Dear colleague,

The indium content of your thick InGaN layers follows from two flux balances and a quadratic equation. With indium flux $f$, gallium flux $g$ and indium desorption constant $k$, the result is

$$x=\frac{(f+g+k)-\sqrt{(f+g+k)^2-4kf}}{2k}.$$

Below I derive it, show why slower growth lowers $x$, and bound the effect of the start of growth on the mean content of a thick layer.

## Premises and conventions

The alloy is In$_x$Ga$_{1-x}$N, so $x$ is the fraction of cation sites occupied by indium. One monolayer (ML) is the number of cation sites per area in one atomic cation plane, taken as the same for every composition. Fluxes $f$ and $g$ count the atoms that reach the surface and are captured there, in ML/s. The premises are these.

1. Nitrogen is supplied in sufficient amount, so that the metal balances set the growth rate.
2. Every captured gallium atom enters the crystal.
3. A captured indium atom either enters the crystal or desorbs. No indium collects in droplets or in any other store.
4. Desorption is of first order in the surface indium. If the surface cation layer has indium fraction $\theta$, the loss is $k\theta$. Here $k$ is a rate constant in s$^{-1}$, and since the surface layer holds one monolayer of cations, $k\theta$ is numerically a flux in ML/s.
5. Growth buries the surface layer with the composition it has at that moment. In steady growth the surface fraction therefore equals the content of the crystal, $\theta=x$.
6. The quantities $f$, $g$ and $k$ are positive and constant during growth.

## The steady balance

In steady growth the surface loses indium at the rate $kx$. By premise 3 the remainder enters the crystal:

$$\text{indium incorporated per second}=f-kx .$$

By premise 2 gallium enters at the rate $g$. The growth rate $r$, in ML/s, is the sum of the two:

$$r=f+g-kx .$$

The content is the indium share of what enters,

$$x=\frac{f-kx}{f+g-kx}.$$

The unknown stands on both sides because the loss depends on the composition that it helps to set. Multiplying by the denominator gives

$$(f+g)x-kx^2=f-kx ,$$

and collecting all terms on one side gives

$$P(x)\equiv kx^2-(f+g+k)x+f=0 .$$

## Choosing the root

Write $S=f+g+k$ and $D=S^2-4kf$. The two roots of $P$ are

$$x_\pm=\frac{S\pm\sqrt D}{2k}.$$

They are real and distinct, because expanding the square gives

$$D=(f+k)^2+2g(f+k)+g^2-4kf=(f-k)^2+g^2+2g(f+k)>0 .$$

A composition must lie between 0 and 1. At the ends of this interval

$$P(0)=f>0,\qquad P(1)=k-(f+g+k)+f=-g<0 .$$

So $P$ changes sign between 0 and 1, and one root lies there. Since $k>0$, $P$ becomes positive again at large argument, so the other root lies above 1. The smaller root is the composition:

$$\boxed{x=x_-=\frac{S-\sqrt D}{2k}}$$

This is the formula at the head of the letter. The growth rate on this root is positive. Gallium fills the fraction $1-x$ of the growing crystal and enters at rate $g$, so $g=(1-x)r$, that is,

$$r=\frac{g}{1-x}>0 .$$

## A second form and two limits

Multiply numerator and denominator of the result by $S+\sqrt D$. The numerator becomes $S^2-D=4kf$, and

$$x=\frac{2f}{S+\sqrt D}.$$

This form has no division by $k$, so both limits can be read from it.

- For $k\to0$, $S\to f+g$ and $\sqrt D\to f+g$. Hence $x\to f/(f+g)$: without desorption the crystal copies the flux ratio.
- For $k\to\infty$ at fixed fluxes, $S/k\to1$ and $\sqrt D/k\to1$. Hence $kx\to f$: the desorbed flux approaches the whole indium supply, and $x\to0$.

Two bounds hold between these limits. The equation $P(x)=0$ can be written as

$$f-(f+g)x=kx(1-x)>0 ,$$

which gives $x<f/(f+g)$. The incorporated indium is $f-kx=rx>0$, which gives $x<f/k$. The content is therefore below both the flux ratio and $f/k$.

## Setting the fluxes for a wanted layer

The same balance can be used in reverse. If you choose the content $x$ and the growth rate $r$, the gallium flux must supply the gallium in the crystal, and the indium flux must supply both the crystal and the desorption:

$$g=(1-x)r,\qquad f=rx+kx=(r+k)x .$$

The fraction of captured indium that stays in the crystal is

$$\eta=\frac{rx}{f}=\frac{r}{r+k}.$$

At fixed $k$, a lower growth rate gives a lower $\eta$. An indium atom then waits longer on the surface before it is buried, and its chance of desorbing first is larger.

## Why slow growth lowers the content

Let one of the parameters change slightly. The root moves so that $P$ stays zero. Its slope at the root is

$$\frac{\partial P}{\partial x}=2kx-S=-\sqrt D .$$

The derivatives of $P$ with respect to $f$, $g$ and $k$, at fixed $x$, are $1-x$, $-x$ and $x^2-x$. Dividing each by $\sqrt D$ gives

$$\frac{\partial x}{\partial f}=\frac{1-x}{\sqrt D},\qquad
\frac{\partial x}{\partial g}=-\frac{x}{\sqrt D},\qquad
\frac{\partial x}{\partial k}=-\frac{x(1-x)}{\sqrt D}.$$

Now multiply both fluxes by a common factor $\lambda$, which leaves their ratio unchanged. At $\lambda=1$ the chain rule gives

$$\frac{dx}{d\lambda}=f\frac{\partial x}{\partial f}+g\frac{\partial x}{\partial g}
=\frac{f-(f+g)x}{\sqrt D}=\frac{kx(1-x)}{\sqrt D}>0 .$$

The last step uses the form of $P(x)=0$ from which the first bound was read. Since the starting fluxes were arbitrary, the sign holds at every $\lambda$. Reducing both fluxes together at constant temperature therefore reduces the indium content, although the supplied ratio stays the same.

## The start of growth and the mean content

The steady formula describes a thick layer if the first monolayers have little weight in its mean. The premises allow this weight to be calculated. Suppose growth starts on GaN, with $\theta=0$ at $t=0$.

While the surface composition changes, the burial rate is $R=f+g-k\theta$. This follows because the number of cations in the surface layer stays at one monolayer: what arrives and does not desorb must displace an equal amount into the crystal. The indium balance of the surface layer has arrival, desorption and burial terms:

$$\frac{d\theta}{dt}=f-k\theta-R\theta=k\theta^2-S\theta+f=P(\theta).$$

Let $\delta=x-\theta$ be the shortfall from the steady content. In factored form $P(\theta)=k(\theta-x)(\theta-x_+)$, and the distance between the roots satisfies $k(x_+-x)=\sqrt D$. Substitution of $\theta=x-\delta$ gives

$$\frac{d\delta}{dt}=-\delta\left(\sqrt D+k\delta\right),\qquad \delta(0)=x .$$

To solve it, set $w=1/\delta$. Then $dw/dt=\sqrt D\,w+k$, a linear equation with the solution

$$w=\left(\frac1x+\frac{k}{\sqrt D}\right)e^{\sqrt D\,t}-\frac{k}{\sqrt D}.$$

Inverting,

$$\delta(t)=\frac{x\sqrt D\,e^{-\sqrt D\,t}}{\sqrt D+kx\left(1-e^{-\sqrt D\,t}\right)} .$$

The denominator is at least $\sqrt D$, so $\delta\le x\,e^{-\sqrt D\,t}$. The surface approaches the steady content from below, and the shortfall is bounded by an exponential with time constant $1/\sqrt D$.

The indium missing from the crystal, compared with a layer of uniform content $x$, is the shortfall weighted with the burial rate:

$$M=\int_0^\infty R\,\delta\,dt .$$

Here $R=f+g-k(x-\delta)=r+k\delta$. Change the variable from $t$ to $\delta$ with $dt=-d\delta/[\delta(\sqrt D+k\delta)]$. As $t$ runs from 0 to infinity, $\delta$ runs from $x$ to 0, and the minus sign reverses the limits:

$$M=\int_0^x\frac{r+k\delta}{\sqrt D+k\delta}\,d\delta .$$

From $\sqrt D=S-2kx$ and $r=f+g-kx$ we have $\sqrt D=r+k(1-x)$. The integrand therefore equals $1-k(1-x)/(\sqrt D+k\delta)$, and the integral is

$$M=x-(1-x)\ln\frac{\sqrt D+kx}{\sqrt D}
=x-(1-x)\ln\frac{r+k}{r+k(1-x)} .$$

The integrand lies between 0 and 1, so $0<M<x$. The whole start of growth costs less than $x$ monolayers of indium, whatever the values of $f$, $g$ and $k$. For a layer of $N$ monolayers the mean content $\bar x$ obeys

$$x-\frac{M}{N}<\bar x<x .$$

The lower bound uses the full integral $M$. Growth of finite duration collects less than this, because the integrand $R\delta$ is positive at all times. As $N$ increases, the mean approaches the steady result.

## Temperature

Add one premise: the desorption constant follows an Arrhenius law, $k=k_0\exp(-E/k_\mathrm BT)$, with constant $k_0$ and $E$. Here $k_\mathrm B$ is the Boltzmann constant and $T$ the surface temperature. Then

$$\frac{dk}{dT}=\frac{kE}{k_\mathrm BT^2},$$

and at fixed captured fluxes the chain rule gives

$$\frac{dx}{dT}=-\frac{x(1-x)}{\sqrt D}\,\frac{kE}{k_\mathrm BT^2}.$$

For positive $E$ a warmer surface gives less indium. This derivative converts a small temperature drift during a long run into a composition gradient through the layer.

## A thick solar-cell layer at low growth rate

Take a model InGaN absorber of thickness 300 nm, grown at 950 K with captured fluxes $f=$ 0.2 ML/s and $g=$ 0.2 ML/s. The desorption constant at this temperature is assumed to be $k=$ 0.5 s$^{-1}$, the desorption energy is assumed to be $E=$ 2.5 eV, and the height of one monolayer is assumed to be 0.27 nm. The results are those of this model.

First form the sum and the root:

- $S=$ 0.900 s$^{-1}$
- $\sqrt D=$ 0.640 s$^{-1}$

The boxed formula then gives

**$x=$ 0.260**,

whereas the flux ratio $f/(f+g)$ is 0.500. The difference is the effect of desorption.

The growth rate is $r=g/(1-x)=$ 0.270 ML/s, or 263 nm per hour. At this steady rate the layer takes 1.14 hours. The fraction of captured indium that stays in the crystal is $\eta=$ 0.351.

The start of growth costs $M=$ 0.123 ML of indium. The layer has $N=$ 1110 monolayers, so its mean content lies below the steady value by less than $M/N=$ 1.1 × 10⁻⁴.

To see the effect of the low growth rate, multiply both fluxes by 10 and keep $k$ unchanged. The formula then gives $x=$ 0.469, which is higher than in the slow layer and still below the flux ratio.

Multiplying both fluxes by a common factor $\lambda$ gives the steady content plotted here, together with the smaller of its two upper bounds, for starting fluxes $f=$ 0.2 ML/s and $g=$ 0.2 ML/s and a fixed $k=$ 0.5 s$^{-1}$. The content rises with $\lambda$ throughout: it follows the desorption bound $\lambda f/k$ in very slow growth and approaches the flux ratio in fast growth. The slow layer lies near the meeting point of the two bounds, at $\lambda=k/(f+g)=$ 1.25, where the content is well below both.

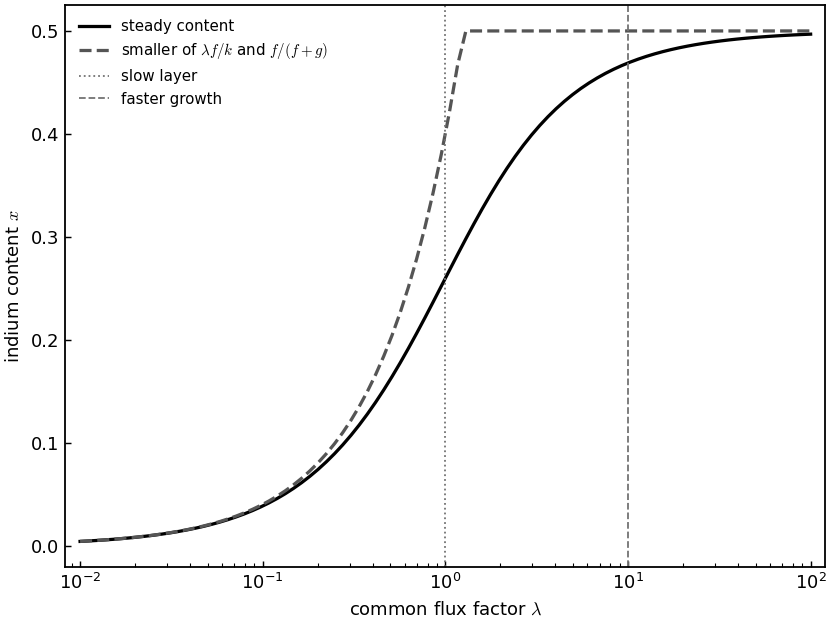

Finally, the temperature derivative for the slow layer is $dx/dT=$ −0.0048 K$^{-1}$. To hold the content at the chosen temperature and growth rate, the fluxes follow from $f=(r+k)x$ and $g=(1-x)r$; if $k$ drifts by a small amount $\Delta k$, the indium flux must change by $x\,\Delta k$ while the gallium flux stays as it is.